# One, two or three electrons on an atom

Picture an atom cut off from its neighbours, with two orbitals at the same energy. Each orbital has one place for an up spin and one for a down spin, so there are four places in all. The surroundings pay a fixed price for every electron the atom takes in: the chemical potential, $\mu$. Electrons repel each other, so each newcomer brings income and also raises the bill. How many should the atom hold?

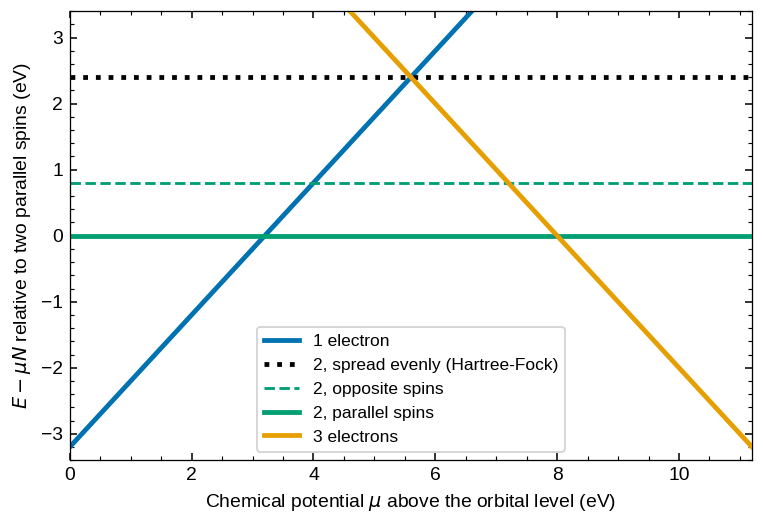

At any price, the lowest line wins. Follow the bottom edge of the bundle from left to right: it is first blue, then solid green, then orange. One electron is best when the price is low, two with parallel spins in the middle, and three when the price is high. The green line is flat only because energies are measured from it. Blue climbs because one electron earns less than two as the price rises, and orange falls because three earn more.

Now compare how long each colour stays at the bottom. The middle stretch is half as long again as either of its neighbours. The reason lies in what each newcomer pays.

In this simple model, two electrons with opposite spins repel by 4 eV and two with parallel spins by 3.2 eV, whichever orbitals they occupy. (In a real atom, the choice of orbitals matters too.) The second electron takes the cheaper option and lines up with the first, for 3.2 eV. The third has no such choice, because both places for that spin are taken. It must oppose both residents and pays $4+4=8$ eV. The fourth pays for one parallel and two opposite partners, $3.2+4+4=11.2$ eV, which is exactly where the figure ends on the right. On the left it begins at zero, the price at which the first electron comes in.

The large jump is therefore between the second and third electrons, and it makes the half-filled atom the hardest to disturb. Parallel spins help twice: they make the second electron cheap to admit, and they leave the third only expensive places.

You can measure this double benefit. Cover the solid green line and let the dashed one, two opposite spins, stand in for it. It lies only 0.8 eV higher, but its stretch between blue and orange is 1.6 eV shorter, because it loses 0.8 eV at each end. The middle stretch is now no longer than its neighbours. The rule is general here: raise the flat line by some amount, and the two-electron range shrinks by twice that amount.

Apply the rule to the dotted line. It also describes two electrons, but only on average. Here a common approximation, Hartree-Fock, is made to treat all four places alike, each half full. Find where the dotted line meets blue, and then where it meets orange. The range has shrunk to nothing.

What makes this state so costly is that its electron count isn't settled. Each place is filled or empty like an independent coin toss. Of the 16 equally likely outcomes, only 6 have exactly two electrons; the others have too few or too many. The average repulsion comes to 5.6 eV, the same as for an atom that spends half its time with one electron and half with three:

$$\frac{0+11.2}{2}=5.6\ \text{eV}.$$

That is why all three lines pass through one point.

The fault lies in the even spreading, not in Hartree-Fock as such. Allowed to favour one spin, the same method can fill two parallel places completely and leave the other two empty. In this model that gives the solid green line exactly, along with the full range of prices over which two electrons are the best choice.